# Where do the FLL and AMF double-counting potentials come from, and which d occupancy goes into them?

I am setting up a Green's function embedding for the Ni $d$ shell of a LaNiO$_3$ electrode in an oxide memory stack. I have to subtract a double-counting potential from the local self-energy, either in the "fully localised limit" (FLL) or "around mean field" (AMF). How do the two follow from the Coulomb interaction in the shell, and why does $J=(F^2+F^4)/14$ appear? Also, formal charges give $d^7$, but a hybridised shell need not hold seven electrons. What changes if I insert the nominal occupancy instead of the self-consistent one?

## Answer

Both potentials are derivatives of a shell-averaged interaction energy. They differ in the ensemble over which the average is taken.

**Conventions.** A shell of angular momentum $l\ge1$ has $M=2l+1$ orbitals with a common radial function. The spin is $s=\uparrow,\downarrow$, and $-s$ is its opposite. There is no spin-orbit coupling, and the local density matrix is taken to be diagonal, with occupations $n_{ms}$. Write $N_s=\sum_m n_{ms}$ and $N=N_\uparrow+N_\downarrow$.

The reference one-particle Hamiltonian is assumed to contain already the potential of an averaged interaction energy $E_{\rm dc}(N_\uparrow,N_\downarrow)$. The embedding therefore adds $\Sigma_{ms}-V_{\rm dc}(s)$ to it, where $\Sigma_{ms}$ is the local self-energy and

$$V_{\rm dc}(s)=\frac{\partial E_{\rm dc}}{\partial N_s}.$$

### Problem 1. Average the Coulomb integrals

In the basis of spherical harmonics $Y_{lm}$, the multipole expansion of the Coulomb interaction gives the direct and exchange integrals

$$U_{mm'}=\sum_k F^k c^k_{mm}c^k_{m'm'},\qquad J_{mm'}=\sum_k F^k\,(c^k_{mm'})^2 .$$

Here $F^k$, with $k=0,2,\dots,2l$, are the radial Slater integrals, and

$$c^k_{mm'}=(-1)^m M\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&m-m'&m'\end{pmatrix}.$$

Find the mean energy of a pair of electrons with opposite spins and with equal spins.

**Solution.** The coefficient $c^k_{mm}$ is the average of the Legendre polynomial $P_k(\cos\theta)$ over $|Y_{lm}|^2$. By Unsöld's theorem $\sum_m|Y_{lm}|^2$ is isotropic, so $\sum_m c^k_{mm}=M\delta_{k0}$. With $c^0_{mm}=1$ this gives $\sum_{m'}U_{mm'}=MF^0$.

By the orthogonality of the $3j$ symbols, the square of the second symbol summed over $m'$ equals $1/M$. Hence

$$\sum_{m'}J_{mm'}=M\sum_kF^k\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2 .$$

The $k=0$ term equals $F^0$. Define

$$U=F^0,\qquad J=\frac{M}{2l}\sum_{k>0}F^k\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2 ,$$

so that the exchange sum is $U+2lJ$. Since $U_{mm}=J_{mm}$, the term $m'=m$ drops out of the difference of the two sums:

$$\sum_{m'}U_{mm'}=MU,\qquad \sum_{m'\ne m}(U_{mm'}-J_{mm'})=2l\,(U-J). \tag{1}$$

An electron has $M$ partner orbitals of opposite spin and $2l$ of equal spin. The mean pair energies are therefore $U$ and $U-J$.

For $l=2$ the squared $3j$ symbols for $k=2$ and $k=4$ both equal $2/35$, so

$$J=\frac54\cdot\frac{2}{35}\,(F^2+F^4)=\frac{F^2+F^4}{14}. \tag{2}$$

From here on, assume $U>J>0$.

### Problem 2. The fully localised limit

A determinant with occupations $n_{ms}=0$ or $1$ has the interaction energy

$$E=\sum_{mm'}U_{mm'}n_{m\uparrow}n_{m'\downarrow}+\frac12\sum_s\sum_{m\ne m'}(U_{mm'}-J_{mm'})\,n_{ms}n_{m's}. \tag{3}$$

Average it with equal weights over all determinants with fixed integers $N_\uparrow$ and $N_\downarrow$, and find the potential.

**Solution.** A given spin orbital is occupied with probability $N_s/M$, and the two spin directions are independent. Two different orbitals of equal spin are both occupied with probability $N_s(N_s-1)/[M(M-1)]$. By (1), the double sums of the coefficients in (3) are $M^2U$ and $M(M-1)(U-J)$. Thus

$$E_{\rm FLL}=UN_\uparrow N_\downarrow+\frac{U-J}{2}\sum_sN_s(N_s-1).$$

With $N(N-1)=2N_\uparrow N_\downarrow+\sum_sN_s(N_s-1)$ this becomes

$$E_{\rm FLL}=\frac U2N(N-1)-\frac J2\sum_sN_s(N_s-1).$$

The FLL prescription takes this polynomial as $E_{\rm dc}$ for non-integer $N_s$ as well. Its derivative is

$$\boxed{V_{\rm FLL}(s)=U\left(N-\tfrac12\right)-J\left(N_s-\tfrac12\right)} \tag{4}$$

or, equivalently, $UN_{-s}+(U-J)(N_s-\tfrac12)$.

### Problem 3. Around mean field

Now let each spin orbital be occupied independently with probability $N_s/M$, so that $N_s$ is a mean value. Average (3) again, and compare with FLL.

**Solution.** The opposite-spin term is unchanged. The probability for an equal-spin pair becomes $(N_s/M)^2$. With $(M-1)/M=2l/(2l+1)$,

$$E_{\rm AMF}=UN_\uparrow N_\downarrow+\frac{U-J}{2}\,\frac{2l}{2l+1}\sum_sN_s^2 ,$$

and differentiation gives

$$\boxed{V_{\rm AMF}(s)=UN_{-s}+(U-J)\,\frac{2l}{2l+1}\,N_s} \tag{5}$$

The factor $2l/(2l+1)$ expresses that an electron does not interact with the occupation of its own spin orbital.

Subtracting the two energies gives

$$E_{\rm AMF}-E_{\rm FLL}=\frac{U-J}{2}\sum_sN_s\left(1-\frac{N_s}{M}\right).$$

Each term of the sum is the binomial variance of the number of electrons of spin $s$, a fluctuation that the ensemble of Problem 2 lacks. The potentials differ by

$$V_{\rm FLL}(s)-V_{\rm AMF}(s)=(U-J)\left(\frac{N_s}{M}-\frac12\right). \tag{6}$$

They agree for a half-filled spin channel. Above half filling FLL subtracts more, and so places the shell lower at given occupations.

### Problem 4. The level shifts

Replace the interaction by the isotropic one, in which every opposite-spin pair costs $U$ and every equal-spin pair $U-J$. Find the net shift $\delta_{ms}=\Sigma_{ms}-V_{\rm dc}(s)$ in the Hartree–Fock approximation. Which statements survive with the full integrals of Problem 1?

**Solution.** The isotropic interaction is a function of the two number operators of the shell, so it has the same form in every orthonormal orbital basis. By Wick's theorem, the Hartree–Fock energy for a diagonal density matrix is (3) with fractional $n_{ms}$. With constant pair energies it reads

$$E_{\rm iso}=UN_\uparrow N_\downarrow+\frac{U-J}{2}\sum_s\Big(N_s^2-\sum_mn_{ms}^2\Big).$$

The self-energy is its derivative:

$$\Sigma_{ms}=\frac{\partial E_{\rm iso}}{\partial n_{ms}}=UN_{-s}+(U-J)(N_s-n_{ms}). \tag{7}$$

Subtracting (4) or (5) gives

$$\delta^{\rm FLL}_{ms}=(U-J)\left(\frac12-n_{ms}\right),\qquad \delta^{\rm AMF}_{ms}=(U-J)\left(\frac{N_s}{M}-n_{ms}\right). \tag{8}$$

**FLL shifts a filled orbital by $-(U-J)/2$ and an empty one by $+(U-J)/2$.** AMF lowers orbitals with more than the mean occupation of their spin channel and raises those with less. In both schemes the shifts of a filled and an empty orbital of equal spin differ by $U-J$.

The corresponding energy corrections are

$$E_{\rm iso}-E_{\rm FLL}=\frac{U-J}{2}\sum_{ms}n_{ms}(1-n_{ms}),$$

$$E_{\rm iso}-E_{\rm AMF}=-\frac{U-J}{2}\sum_{ms}\left(n_{ms}-\frac{N_s}{M}\right)^2 .$$

The first vanishes when every occupation is $0$ or $1$. The second vanishes when the occupations are uniform in each spin channel.

With the full integrals, differentiate (3) and average over $m$. The sum rules (1) give $M^{-1}\sum_m\Sigma_{ms}=V_{\rm AMF}(s)$ for any occupations. The orbital averages of (8) therefore survive: the mean shift is zero in AMF and $(U-J)(\tfrac12-N_s/M)$ in FLL.

### Problem 5. Nominal against actual occupancy

Take an unpolarised $d$ shell, $N_s=N/2$. How do the shifts change if $V_{\rm dc}$ is evaluated at a fixed nominal occupancy $N_0$, while the shell holds $N$ electrons?

**Solution.** Equations (4) and (5) reduce to

$$V_{\rm FLL}(N)=U\left(N-\tfrac12\right)-\frac J2(N-1),\qquad V_{\rm AMF}(N)=\frac{9U-4J}{10}\,N. \tag{9}$$

Both are linear in $N$, with the slopes

$$\kappa_{\rm FLL}=U-\frac J2,\qquad \kappa_{\rm AMF}=\frac{9U-4J}{10},$$

which are positive for $U>J>0$. The self-energy (7) still contains the actual occupations, so

$$\Sigma_{ms}-V_{\rm dc}(N_0)=\delta_{ms}+\kappa\,(N-N_0), \tag{10}$$

with $\delta_{ms}$ from (8). For $N>N_0$, the nominal choice raises all five orbitals by the same amount. The symmetric FLL shifts $\mp(U-J)/2$ thus require that the double counting be evaluated at the actual occupancy.

### Problem 6. A self-consistent model for LaNiO$_3$

The formal charges La$^{3+}$ and O$^{2-}$ make nickel Ni$^{3+}$. Removing three of its ten valence electrons gives $N_0=7$. Model the Ni site and its oxygen neighbours as follows.

- All five $d$ orbitals have a reference level $\Delta_0$ above the ligand level, which is the zero of energy. These reference levels are held fixed.
- The three $t_{2g}$ orbitals do not hybridise. Each of the two $e_g$ orbitals couples with amplitude $t>0$ to its own non-interacting ligand orbital.
- There are eleven electrons: seven from $d^7$ and four from the filled ligand orbitals.
- The state is unpolarised and at zero temperature, with the $t_{2g}$ orbitals full and degenerate levels equally occupied. The self-energy is (7).

Find the equation for $N$, give a condition for a unique solution, and determine which way the nominal choice moves it.

**Solution.** Let $\Delta$ be the $e_g$ level including its net shift. Each of the four combinations of $e_g$ orbital and spin has the Hamiltonian and eigenvalues

$$H=\begin{pmatrix}\Delta&t\\t&0\end{pmatrix},\qquad \varepsilon_\pm=\frac{\Delta\pm\sqrt{\Delta^2+4t^2}}{2}.$$

The $d$ weight of the upper, antibonding state is

$$w=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+4t^2}}\right),$$

and that of the bonding state is $1-w$.

Six electrons fill the $t_{2g}$ orbitals, four fill the bonding states, and the last is shared by the four antibonding states. Each $e_g$ spin orbital then holds $n_e=1-w+w/4$. By (7) the $t_{2g}$ level lies $(U-J)(1-n_e)$ below $\Delta$, hence below $\varepsilon_+$, so this filling is consistent. The occupancy $N=6+4n_e=10-3w$ is

$$N=f(\Delta)=\frac{17}{2}-\frac32\,\frac{\Delta}{\sqrt{\Delta^2+4t^2}}. \tag{11}$$

Since $0<w<1$, we have $7<N<10$: in this model the actual occupancy exceeds the nominal one.

Inserting $n_e=(N-6)/4$ into (7) closes the loop:

$$\Delta(N)=\Delta_0+\frac{UN}{2}+\frac{(U-J)(N+6)}{4}-V_{\rm dc}. \tag{12}$$

Here $V_{\rm dc}$ is (9), evaluated at $N$ (self-consistent choice) or at $7$ (nominal choice).

For uniqueness, consider $g(N)=N-f(\Delta(N))$, which is negative at $N=7$ and positive at $N=10$. Its derivative is $g'=1-f'\Delta'$, where

$$f'(\Delta)=-\frac{6t^2}{(\Delta^2+4t^2)^{3/2}},\qquad |f'|\le\frac{3}{4t}.$$

With the nominal choice, $\Delta'=K=(3U-J)/4$ is positive, so $g'>1$. With the self-consistent choice, $\Delta'=K-\kappa$, which is $-(U-J)/4$ for FLL and $-3(U-J)/20$ for AMF. All four functions $g$ therefore increase monotonically, and each has a single root, provided that

$$\frac{3(U-J)}{16\,t}<1. \tag{13}$$

By (10), the nominal choice raises $\Delta(N)$ at every $N>7$. Because $f$ decreases, this raises $g$ and moves its root down. Under condition (13), **the nominal choice gives a smaller $d$ occupancy and a higher $e_g$ level** than the self-consistent choice, for either functional.

### Problem 7. The four prescriptions in numbers

Take the assumed model parameters $F^0$ = 5 eV, $F^2$ = 8.5 eV, $F^4$ = 5.5 eV, $\Delta_0$ = 1 eV and $t$ = 2 eV. Solve (11) and (12) for all four prescriptions and account for the differences. The results are those of the model, and are not material data for LaNiO$_3$.

**Solution.** Equation (2) gives $J$ = 1.00 eV, so $U-J$ = 4.00 eV. The left side of (13) is 0.375, and each solution is unique. Without any shift, the reference occupancy is $f(\Delta_0)$ = 8.14. The roots of $g$, with the net shifts $\Sigma-V_{\rm dc}$ at each root, are:

| Prescription | $N$ | $V_{\rm dc}$ (eV) | $t_{2g}$ shift (eV) | $e_g$ shift (eV) |
|---|---|---|---|---|
| FLL, self-consistent | 8.209 | 34.94 | -2.00 | -0.21 |
| FLL, nominal | 7.483 | 29.50 | 0.17 | 2.69 |
| AMF, self-consistent | 7.739 | 31.73 | -0.90 | 1.36 |
| AMF, nominal | 7.410 | 28.70 | 0.64 | 3.23 |

*The choice of functional.* In self-consistent FLL the filled $t_{2g}$ orbitals move by $-(U-J)/2$, as (8) requires. The $e_g$ occupation is $n_e$ = 0.552, above one half, so the $e_g$ level moves down too. In self-consistent AMF, $n_e$ = 0.435 lies below the shell mean $N/10$ = 0.774, so the $e_g$ level moves up. The two functionals thus push $N$ in opposite directions from the reference value, and end 0.47 electrons apart. With the nominal choice their potentials differ by the constant $(U-J)/5$, from (6), and their occupancies by the smaller amount of 0.07 electrons.

*The choice of occupancy.* Start from the self-consistent FLL solution and switch to $N_0=7$. At fixed density, (10) raises the whole shell by $\kappa_{\rm FLL}(N-7)$ = 5.44 eV. The shell then gives 0.73 electrons to the ligands, which lowers the $e_g$ self-energy by $K$ times that number, or 2.54 eV. The $e_g$–ligand separation $\Delta$ therefore ends 2.90 eV higher: it is 3.69 eV with the nominal occupancy, against 0.79 eV with the self-consistent one.

Solving (11) and (12) for other reference levels $\Delta_0$, at fixed $U$ = 5.00 eV, $J$ = 1.00 eV and $t$ = 2 eV, gives the occupancies plotted here, together with the unshifted $f(\Delta_0)$. For either functional the nominal curve lies below the self-consistent one, and the two nominal curves stay close together and change much less over this range. The choice of occupancy matters most when the $d$ level lies low and $N$ is far above $N_0=7$; as $\Delta_0$ rises, all curves approach $N_0$.

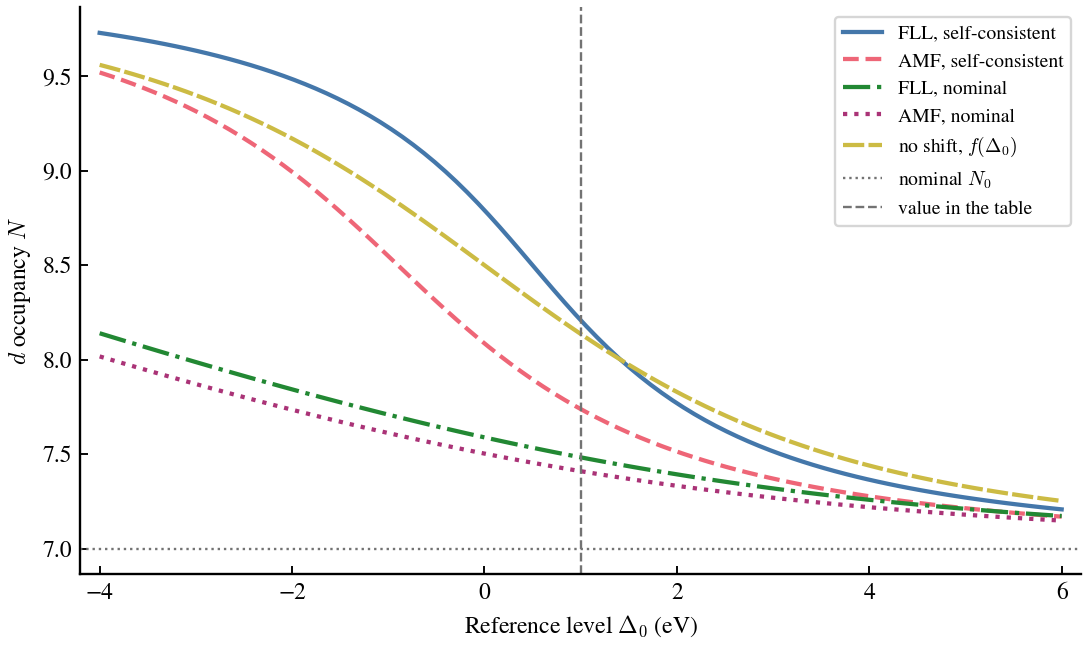

